\section*{Born charges of hexagonal La$_2$O$_3$ from its in-plane permittivity}

The static permittivity of an ionic gate oxide depends on how much dipole each lattice mode carries and how soft that mode is. Here this relation is run backwards: from infrared data for the $E_u$ modes of hexagonal La$_2$O$_3$ we infer the in-plane Born charges of its ions, with their errors.

\subsection*{The data}

The values below were made for this exercise and rounded as data are. The field lies in the hexagonal plane, along $x$. A fit to infrared reflectivity supplies $\varepsilon^\infty$ and, for each mode $m$, a transverse optical (TO) wavenumber $\tilde\nu_m$ and a strength $\Delta\varepsilon_m$, the mode's contribution to the relative permittivity at zero frequency. A lattice-dynamics calculation supplies the mixing angle $\theta$ defined below.

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard error\\ \hline
$\tilde\nu_1$ (cm$^{-1}$) & 205 & 2\\
$\tilde\nu_2$ (cm$^{-1}$) & 405 & 3\\
$\Delta\varepsilon_1$ & 18.9 & 0.6\\
$\Delta\varepsilon_2$ & 1.50 & 0.10\\
$\varepsilon^\infty_{xx}$ & 4.8 & 0.1\\
$\theta$ (rad) & 0.60 & 0.03
\end{tabular}
\end{center}

The errors are taken as independent. The lattice constants are compiled values, $a=3.934$~\AA\ (Santana 2016) and $c=6.13$~\AA\ (Rustad 2011), and are treated as free of error. They give the cell volume $V=\sqrt3\,a^2c/2=82.2$~\AA$^3$. The masses are $M_{\mathrm L}=138.905$~amu for La and $M_{\mathrm O}=15.999$~amu for O.

\subsection*{From modes to permittivity}

Let $Q_m$ be the normal coordinates at the zone centre, so that ion $i$ moves by $u_{i\beta}=\sum_m \xi_{m,i\beta}Q_m/\sqrt{M_i}$ with real, orthonormal eigenvectors $\xi_m$. Born charges $Z^*_{i,\alpha\beta}$ are in units of the elementary charge $e$. The charge of a mode is
\begin{equation}
Z_{m\alpha}=e\sum_{i\beta}\frac{Z^*_{i,\alpha\beta}\,\xi_{m,i\beta}}{\sqrt{M_i}} .
\end{equation}
For a fixed cell shape, harmonic forces and dipoles linear in displacement, the energy per cell in a uniform macroscopic field $E$ is
\begin{equation}
\mathcal F=\sum_m\Big(\tfrac12\omega_m^2Q_m^2-Q_m\sum_\alpha Z_{m\alpha}E_\alpha\Big)-\tfrac12\varepsilon_{\mathrm{vac}}V\sum_{\alpha\beta}(\varepsilon^\infty_{\alpha\beta}-\delta_{\alpha\beta})E_\alpha E_\beta .
\end{equation}
The $\omega_m$ are frequencies at $E=0$, hence the TO ones. The sum omits rigid translations, which carry no dipole because the Born charges of a cell add to zero. Setting $\partial\mathcal F/\partial Q_m=0$ gives $Q_m=\sum_\beta Z_{m\beta}E_\beta/\omega_m^2$. The polarization $P_\alpha=-V^{-1}\partial\mathcal F/\partial E_\alpha$ then yields
\begin{equation}
\varepsilon^0_{\alpha\beta}=\varepsilon^\infty_{\alpha\beta}+\frac{1}{\varepsilon_{\mathrm{vac}}V}\sum_m\frac{Z_{m\alpha}Z_{m\beta}}{\omega_m^2}.
\end{equation}

Each term with $\alpha=\beta=x$ is one measured strength. With $\omega_m=2\pi c_0\tilde\nu_m$, where $c_0$ is the speed of light, and $z_m=Z_{mx}/e$,
\begin{equation}
|z_m|=\frac{\omega_m}{e}\sqrt{\varepsilon_{\mathrm{vac}}V\,\Delta\varepsilon_m}.
\end{equation}
The data give $|z_1|=1.15$ and $|z_2|=0.641$~amu$^{-1/2}$. A strength fixes the size of a mode charge but not its sign.

\subsection*{From mode charges to ion charges}

The model cell holds one formula unit. Inversion exchanges its two La ions and also two of its O ions; the third O, labelled C, sits at an inversion centre. Every site lies on a threefold axis and on mirror planes containing that axis. Each Born tensor is therefore diagonal with $Z^*_{xx}=Z^*_{yy}$, and the in-plane values are called $Z_{\mathrm L}$, $Z_{\mathrm O}$ and $Z_{\mathrm C}$.

Choose $x$ normal to a mirror plane. A mode with a dipole along $x$ is odd under that reflection, so its ions move along $x$. It is also odd under inversion, so the two members of a pair move equally. Three displacements remain, and removing the rigid translation leaves two modes. They are built from two patterns, normalized by $2M_{\mathrm L}u_{\mathrm L}^2+2M_{\mathrm O}u_{\mathrm O}^2+M_{\mathrm O}u_{\mathrm C}^2=1$:
\begin{align}
\text{A:}\quad & u_{\mathrm L}=\frac{\sqrt{\mu_1}}{2M_{\mathrm L}},\quad u_{\mathrm O}=u_{\mathrm C}=-\frac{\sqrt{\mu_1}}{3M_{\mathrm O}},\quad \frac1{\mu_1}=\frac1{2M_{\mathrm L}}+\frac1{3M_{\mathrm O}},\\
\text{B:}\quad & u_{\mathrm L}=0,\quad u_{\mathrm O}=\frac{\sqrt{\mu_2}}{2M_{\mathrm O}},\quad u_{\mathrm C}=-\frac{\sqrt{\mu_2}}{M_{\mathrm O}},\quad \mu_2=\frac{2M_{\mathrm O}}3 .
\end{align}
In A, lanthanum moves against all the oxygen; in B, the oxygen pair moves against C. With the sum rule $2Z_{\mathrm L}+2Z_{\mathrm O}+Z_{\mathrm C}=0$ their charges, divided by $e$, are
\begin{equation}
p_1=\frac{2Z_{\mathrm L}}{\sqrt{\mu_1}},\qquad p_2=\frac{2(Z_{\mathrm O}-Z_{\mathrm C})}{3\sqrt{\mu_2}} .
\end{equation}
The angle $\theta$ is defined by mode~1 $=\cos\theta\,$A$\,+\sin\theta\,$B and mode~2 $=-\sin\theta\,$A$\,+\cos\theta\,$B. Undoing this rotation gives
\begin{equation}
p_1=z_1\cos\theta-z_2\sin\theta,\qquad p_2=z_1\sin\theta+z_2\cos\theta,
\end{equation}
and solving for the ion charges gives
\begin{equation}
Z_{\mathrm L}=\frac{\sqrt{\mu_1}}2p_1,\quad
Z_{\mathrm O}=-\frac{\sqrt{\mu_1}}3p_1+\frac{\sqrt{\mu_2}}2p_2,\quad
Z_{\mathrm C}=-\frac{\sqrt{\mu_1}}3p_1-\sqrt{\mu_2}\,p_2 .
\end{equation}

\subsection*{Choosing the signs}

We require a positive charge on La and negative charges on all O. Take $z_1>0$ first. If $z_2>0$, the equations give $Z_{\mathrm O}=+0.67$, which violates the requirement by more than five of its standard errors, computed with the formula of the next section. If $z_2<0$, all three signs are right. Reversing both mode charges reverses every ion charge and makes $Z_{\mathrm L}$ negative in either case. The solution is therefore $z_1>0$, $z_2<0$.

\subsection*{How the errors carry through}

To first order, the relation $|z_m|\propto\tilde\nu_m\sqrt{\Delta\varepsilon_m}$ gives
\begin{equation}
\sigma_{z_m}^2=z_m^2\left[\left(\frac{\sigma_{\tilde\nu_m}}{\tilde\nu_m}\right)^2+\left(\frac{\sigma_{\Delta\varepsilon_m}}{2\Delta\varepsilon_m}\right)^2\right].
\end{equation}
The rotation gives $\partial p_1/\partial\theta=-p_2$ and $\partial p_2/\partial\theta=p_1$. Every ion charge, and every difference of two, has the form $q=Ap_1+Bp_2$ with fixed $A$ and $B$, so
\begin{equation}
\begin{aligned}
\sigma_q^2={}&(A\cos\theta+B\sin\theta)^2\sigma_{z_1}^2+(B\cos\theta-A\sin\theta)^2\sigma_{z_2}^2\\
&+(Bp_1-Ap_2)^2\sigma_\theta^2 .
\end{aligned}
\end{equation}
This formula keeps the correlation between $p_1$ and $p_2$, which share the same data. The inferred parameters are

\begin{center}
\begin{tabular}{lcc}
Parameter & Value & Standard error\\ \hline
$Z_{\mathrm L}$ & $4.20$ & 0.07\\
$Z_{\mathrm O}$ & $-2.60$ & 0.09\\
$Z_{\mathrm C}$ & $-3.19$ & 0.15\\
$Z_{\mathrm O}-Z_{\mathrm C}$ & $0.59$ & 0.22
\end{tabular}
\end{center}

They belong to the model and its made-up data, not to the material. The angle causes 2.8~\% of the variance of $Z_{\mathrm L}$ but 77~\% of that of $Z_{\mathrm O}-Z_{\mathrm C}$. The reason is the size of the pattern charges, $p_1=1.31$ and $p_2=0.121$~amu$^{-1/2}$: a small error in $\theta$ mixes part of the large $p_1$ into the small $p_2$. To separate the two kinds of oxygen better, improve the eigenvector first.

Undoing the rotation by $\theta$ turns the two mode charges into the three ion charges, which are plotted against $\theta$ with the wavenumbers, strengths and cell volume held at their given values and the signs $z_1>0$, $z_2<0$. Between the vertical lines, one standard error either side of the supplied angle, $Z_{\mathrm L}$ hardly changes, while the gap between $Z_{\mathrm O}$ and $Z_{\mathrm C}$ widens markedly with $\theta$. The two oxygen curves cross at $\theta=0.51$, where $p_2=0$ and the two kinds of oxygen would carry equal charges.

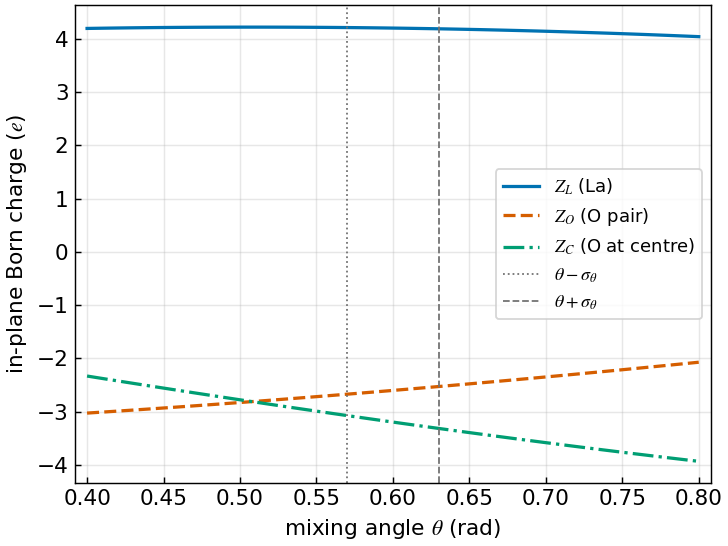

\subsection*{What this means for the permittivity}

The in-plane static permittivity is
\begin{equation}
\varepsilon^0_{xx}=\varepsilon^\infty_{xx}+\Delta\varepsilon_1+\Delta\varepsilon_2=25.2\pm0.6,
\end{equation}
and the threefold axis makes $\varepsilon^0_{yy}$ equal to it. The low-frequency mode supplies 93~\% of the lattice part. If its wavenumber fell by 5~cm$^{-1}$ with charges, eigenvectors and volume unchanged, $\varepsilon^0_{xx}$ would rise by 0.96, because the contribution scales as $\omega_1^{-2}$. The $E_u$ modes have no dipole along the hexagonal axis, so these data leave $\varepsilon^0_{zz}$ undetermined.